# Weak-beam peak position: the stationary-phase assumption and its first correction

A weak-beam dark-field image shows a dislocation as a bright line beside the core. The stationary-phase rule puts this line at the distance

$$|x_0|=\frac{|\mathbf g\cdot\mathbf b|}{2\pi|s|}\left[1+\frac{\kappa}{2(1-\nu)}\right] \tag{1}$$

from the core. Here $\mathbf g$ is the imaging reflection, $s$ its excitation error, $\mathbf b$ the Burgers vector and $\nu$ Poisson's ratio, with $\kappa=0$ for a screw and $\kappa=1$ for an edge dislocation. The rule assumes that the intensity is greatest in the column where two points of stationary phase merge. We drop that assumption, derive the shift of the peak, and follow it into the stacking-fault energy read from a pair of partials in a model of copper.

## Premises and conventions

Three premises hold throughout.

1. Scattering is kinematic, and each image point receives its amplitude from one column along the beam direction $z$.
2. The dislocation is a straight line in an infinite isotropic elastic medium. Its slip plane $z=0$ is parallel to the foil and contains $\mathbf g$. The coordinate $x$ lies in this plane, perpendicular to the line.
3. The column extends to infinity on both sides of the slip plane. Its integral is defined with a factor $e^{-\alpha|z|}$ and the limit $\alpha\to0^+$, so it contains no terms from the foil surfaces.

Reciprocal vectors carry no factor $2\pi$, and $s$ is positive when $\mathbf g$ lies inside the Ewald sphere. For an incident wavevector $\mathbf k$ of length $1/\lambda$ and small scattering angles, $s=-\lambda(2\mathbf k\cdot\mathbf g+g^2)/2$. In the $g(ng)$ setting the point $n\mathbf g$ lies on the sphere, so $2\mathbf k\cdot\mathbf g=-ng^2$ and

$$s=\tfrac12(n-1)\lambda g^2 .$$

We take $n>1$, not necessarily an integer, and define the length $\ell=1/(2\pi s)$. With the extinction distance $\xi_g$ and the displacement field $\mathbf R$, the diffracted amplitude is

$$\phi_g=\frac{i\pi}{\xi_g}\int_{-\infty}^{\infty}e^{-i\Psi(z)}\,dz,\qquad \Psi=2\pi(sz+\mathbf g\cdot\mathbf R).$$

The displacement normal to the slip plane is perpendicular to $\mathbf g$ and drops out. The rest of the isotropic dislocation field gives, up to a constant in each column,

$$2\pi\,\mathbf g\cdot\mathbf R=-m\,f(z/x),\qquad f(u)=\arctan u+\frac{\eta u}{1+u^2},\qquad \eta=\frac{\kappa}{2(1-\nu)} .$$

Here $m=|\mathbf g\cdot\mathbf b|$ and $\kappa=\mathbf g\cdot\mathbf b_e/\mathbf g\cdot\mathbf b$, where $\mathbf b_e$ is the edge component of $\mathbf b$. Since $f$ is odd, the minus sign amounts to a choice of direction for the $x$ axis. We take $0\le\kappa\le1$ and $\nu<1/2$, so that $0\le\eta<1$.

## Where the assumption enters

For $x>0$ put $u=z/x$ and $\beta=x/\ell$. The phase is odd in $z$, so the integral is real and the sign of the exponent can be reversed. Then $\phi_g=i\pi\ell F/\xi_g$, with

$$F(\beta)=\beta\int_{-\infty}^{\infty}\exp\{i[\beta u-mf(u)]\}\,du . \tag{2}$$

The intensity is proportional to $F^2$, and we call the position of its main maximum $\beta_p$.

The phase is stationary where $s+\mathbf g\cdot d\mathbf R/dz=0$, that is, where $\beta=mf'(u)$. The derivatives of $f$ are

$$f'=\frac{(1+\eta)+(1-\eta)u^2}{(1+u^2)^2},\qquad f''=-\frac{2u\,[(1+3\eta)+(1-\eta)u^2]}{(1+u^2)^3}.$$

So $f'$ is positive and falls to zero on both sides of its maximum at $u=0$, which is the inflection of $\mathbf g\cdot\mathbf R$. Columns with $x<0$ have no stationary point. Columns with $0<\beta<\beta_0$ have two, where

$$\beta_0=m(1+\eta), \tag{3}$$

and columns with $\beta>\beta_0$ again have none. In the method of stationary phase each point contributes an amplitude proportional to $|f''|^{-1/2}$, which diverges as the two points merge at $\beta_0$. **The assumption is that this divergence marks the peak: $\beta_p=\beta_0$.** Multiplying (3) by $\ell$ then gives (1).

Equation (2) shows what controls this step. For $\beta$ of order $m$ the whole phase is proportional to $m$, so the large parameter of the method is $|\mathbf g\cdot\mathbf b|$. The excitation error has been absorbed into $\beta$. Raising $s$ therefore shrinks the whole profile in proportion and leaves the relative error of (1) unchanged.

## The first correction

To resolve the merging points, expand the phase about $u=0$:

$$\beta u-mf(u)=(\beta-\beta_0)u+\tfrac13 w^3u^3-m\left(\tfrac15+\eta\right)u^5+\dots,\qquad w=[m(1+3\eta)]^{1/3}.$$

With $v=wu$ and $y=(\beta-\beta_0)/w$ this becomes

$$yv+\tfrac13v^3-\epsilon v^5+\dots,\qquad \epsilon=\frac{m(\tfrac15+\eta)}{w^5},$$

and the prefactor in (2) becomes $\beta=\beta_0(1+wy/\beta_0)$. Both $\epsilon$ and $w/\beta_0$ scale as $m^{-2/3}$. At leading order we drop them and use the Airy integral

$$\mathrm{Ai}(y)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{i(yv+v^3/3)}\,dv$$

to obtain $F\simeq(2\pi\beta_0/w)\,\mathrm{Ai}(y)$.

This amplitude is finite at $y=0$ and has no maximum there. The main maximum of $\mathrm{Ai}$ lies at $y=-a_1$, the first zero of $\mathrm{Ai}'$, with $a_1$ = 1.019. Hence

$$\beta_p\simeq\beta_0-a_1w . \tag{4}$$

The peak moves towards the core, into the region with two stationary points. Relative to (1), the shift is

$$\frac{\beta_p-\beta_0}{\beta_0}\simeq-a_1\,\frac{(1+3\eta)^{1/3}}{1+\eta}\,m^{-2/3}. \tag{5}$$

### The next term

Equation (5) is of order one at $m=1$, so we also need the term after it. Keep $\epsilon$ and $w/\beta_0$ to first order. Each factor $v$ under the Airy integral acts as $-i\,d/dy$, which turns $-i\epsilon v^5$ into $-\epsilon\,d^5/dy^5$:

$$F\simeq\frac{2\pi\beta_0}{w}\left[\mathrm{Ai}(y)+\frac{w}{\beta_0}\,y\,\mathrm{Ai}(y)-\epsilon\,\mathrm{Ai}^{(5)}(y)\right].$$

Repeated use of $\mathrm{Ai}''=y\,\mathrm{Ai}$ gives $\mathrm{Ai}^{(6)}=(4+y^3)\mathrm{Ai}+6y\,\mathrm{Ai}'$. Set $dF/dy=0$ at $y=-a_1+\delta$, use $\mathrm{Ai}'(-a_1)=0$, and divide by $\mathrm{Ai}(-a_1)$. To first order,

$$-a_1\delta+\frac{w}{\beta_0}-(4-a_1^3)\,\epsilon=0 ,$$

and therefore

$$\beta_p\simeq\beta_0-a_1w+\frac{w}{a_1}\left[\frac{w}{\beta_0}-(4-a_1^3)\,\epsilon\right]. \tag{6}$$

The three terms scale as $m$, $m^{1/3}$ and $m^{-1/3}$. The omitted $v^7$ term and the products of the two small quantities are of order $m^{-4/3}$ in $y$, and so of order $m^{-1}$ in $\beta_p$.

## Comparison with the full column integral

For a screw dislocation with $m=2$, the integral (2) has a closed form. The strain factor is

$$e^{-2i\arctan u}=-1+\frac{2}{1+iu}.$$

By premise 3 the constant contributes nothing for $\beta>0$. Closing the contour around the pole at $u=i$ gives

$$F=4\pi\beta\,e^{-\beta}.$$

The maximum is at $\beta_p=1$, half the value $\beta_0=2$ given by the rule.

For other cases we integrate numerically. The integral is twice the real part of its half over $z>0$, and the singularities of $f$ lie on the imaginary axis. The path can thus be turned onto the ray $z=(1+i)t\ell$:

$$F=2\,\mathrm{Re}\left[(1+i)\int_0^\infty e^{i\Psi((1+i)t\ell)}\,dt\right]. \tag{7}$$

On this ray the integrand decays as $e^{-t}$ at large $t$.

The edge case needs a value of $\nu$. We use the room-temperature elastic constants of Cu, compiled values listed by Blaschke: $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. Our isotropic model is their Voigt average,

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad B=\frac{C_{11}+2C_{12}}3,\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)} .$$

This gives a shear modulus $\mu$ = 54.8 GPa, $\nu$ = 0.323 and, for $\kappa=1$, $\eta$ = 0.739. The table lists the peak position in units of $\ell$, with the last row serving as a check of the large-$m$ expansion.

| $\kappa$ | $m$ | Rule (3) | First correction (4) | Two corrections (6) | Full integral |
|---|---|---|---|---|---|
| 0 | 2 | 2 | 0.72 | 1.04 | 1 |
| 1 | 1 | 1.74 | 0.23 | 0.89 | 0.81 |
| 1 | 2 | 3.48 | 1.58 | 2.11 | 2.09 |
| 1 | 20 | 34.78 | 30.70 | 30.94 | 30.94 |

In each row the first correction has the right sign and overshoots, and the second brings the result closer to the full integral. For $\kappa=1$ and $m=1$, the peak lies at 0.47 of the distance given by (1).

The figure compares the intensity profile $F^2$ from the full integral (7) with the leading Airy form, for $\kappa=1$, $m=1$ and $\eta$ = 0.739. The Airy form peaks at $\beta$ = 0.23, too close to the core, while the position (6), $\beta$ = 0.89, lies just beyond the true maximum at 0.81. The rule's position $\beta_0$ = 1.74 falls on the outer flank of the line, where the intensity is already decreasing smoothly.

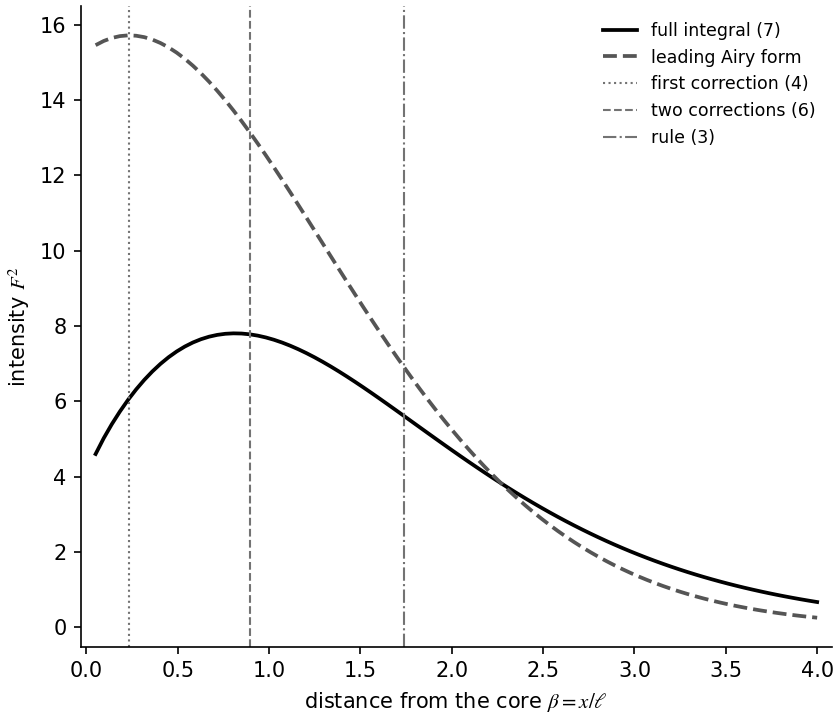

## From peak positions to a fault energy

Consider an edge dislocation on the $(111)$ plane of an fcc crystal with lattice parameter $a_0$. It dissociates as

$$\tfrac{a_0}{2}[1\bar10]\to\tfrac{a_0}{6}[2\bar1\bar1]+\tfrac{a_0}{6}[1\bar21],$$

with the partials at $x=\pm d/2$. Each has the edge component $a_0/(2\sqrt2)$, and their screw components are $\pm a_0/(2\sqrt6)$. In equilibrium the fault energy $\gamma$ equals their elastic repulsion per unit length:

$$\gamma=\frac{\mu a_0^2}{2\pi d}\left[\frac1{8(1-\nu)}-\frac1{24}\right]=\frac{\mu a_0^2\,(2+\nu)}{48\pi(1-\nu)\,d}. \tag{8}$$

We image with $\mathbf g=2\bar20$, which is perpendicular to the line. Each partial then has $m=1$ and $\kappa=1$, so $\beta_0=1+\eta$. The fault changes the phase by a multiple of $2\pi$, which has no effect on the amplitude, and

$$\Psi=\frac z\ell-f\!\left(\frac{z}{x-d/2}\right)-f\!\left(\frac{z}{x+d/2}\right). \tag{9}$$

**With the assumption.** The phase (9) has an inflection at $z=0$. It is stationary there when

$$\frac1\ell=\beta_0\left[\frac1{x-d/2}+\frac1{x+d/2}\right].$$

The roots are $x=\beta_0\ell\pm\sqrt{\beta_0^2\ell^2+d^2/4}$. A peak spacing $\Delta$ is therefore read as the separation

$$d_{\rm read}=\sqrt{\Delta^2-4\beta_0^2\ell^2}, \tag{10}$$

and inserting $d_{\rm read}$ in (8) gives the fault energy $\gamma_{\rm read}$.

**Without the assumption.** Let $d\gg\ell$. The integral (7) collects its value within a few $\ell$ of the slip plane. Near the partial at $\pm d/2$, the other partial adds the phase $\mp\beta_0z/d$, to first order in $1/d$. This has the same effect as replacing $1/\ell$ by $1/\ell\mp\beta_0/d$. The single-dislocation result then places the peaks at

$$x_\pm\simeq\pm\frac d2+\frac{\beta_p\ell}{1\mp\beta_0\ell/d}.$$

The common offset $\beta_p\ell$ cancels in the spacing, leaving

$$\Delta\simeq d+\frac{2\beta_0\beta_p\ell^2}{d}. \tag{11}$$

Insert (11) in (10) and use $\gamma_{\rm read}/\gamma=d/d_{\rm read}$. To order $\ell^2/d^2$,

$$\frac{\gamma_{\rm read}}{\gamma}-1\simeq2\beta_0(\beta_0-\beta_p)\,\frac{\ell^2}{d^2}. \tag{12}$$

With the first correction (4), the right side is $2a_1\beta_0w\,\ell^2/d^2$. Because $\beta_p<\beta_0$, the rule underestimates the separation and overestimates the fault energy. Unlike the relative error of a single peak position, this error falls as $1/(sd)^2$.

## Size of the correction in the copper model

We complete the model with an assumed lattice parameter $a_0$ = 0.36 nm and an assumed fault energy $\gamma$ = 40 mJ/m². Equation (8) then gives $d$ = 4.05 nm. The results below belong to this model, under premises 1–3.

At an accelerating voltage of 100 kV the relativistic electron wavelength is 3.70 pm. For $n$ = 3.5, rule (1) puts the peak of an isolated partial 0.969 nm from its core. The first correction moves it inward by 0.838 nm, and the second moves it back out by 0.367 nm. The full integral puts it at 0.453 nm.

For the pair, we locate the two maxima numerically from (7) with the phase (9), and then read their spacing with (10) and (8).

| Quantity | $n$ = 3.5 | $n$ = 5.5 |
|---|---|---|
| $s$ (nm⁻¹) | 0.286 | 0.514 |
| $d/\ell$ | 7.26 | 13.1 |
| Spacing predicted by the rule (nm) | 4.49 | 4.19 |
| Spacing from (11) (nm) | 4.26 | 4.11 |
| Spacing from the full integral (nm) | 4.22 | 4.11 |
| $d_{\rm read}$ (nm) | 3.75 | 3.97 |
| $\gamma_{\rm read}$ (mJ/m²) | 43.1 | 40.8 |
| Error in $\gamma$: (12) with $\beta_p$ from (4) (%) | 9.9 | 3.1 |
| Error in $\gamma$: (12) with numerical $\beta_p$ (%) | 6.1 | 1.9 |
| Error in $\gamma$: full integral (%) | 7.8 | 2.0 |

The row for (11) uses the numerical $\beta_p$. The last two rows differ by the terms of higher order in $\ell/d$ that (12) omits, and they agree more closely at the larger $s$.

At $n$ = 3.5, the peak outside the pair lies 0.67 nm closer to its partial than the rule predicts, and the peak between the partials lies 0.41 nm closer to its own. Both shifts have the same direction, so the spacing changes by their difference, 0.26 nm. This raises the fault energy read from the image by 7.8 %.

The error of order $\ell^2/d^2$ is removed by inverting (11) in place of (10). To that order,

$$d\simeq\sqrt{\Delta^2-4\beta_0\beta_p\ell^2},$$

with $\beta_0$ = 1.74 and $\beta_p$ = 0.813 for these partials. Applied to the spacings from the full integral, this formula reduces the magnitude of the error in $\gamma$ to 0.84 % at $n$ = 3.5 and 0.078 % at $n$ = 5.5.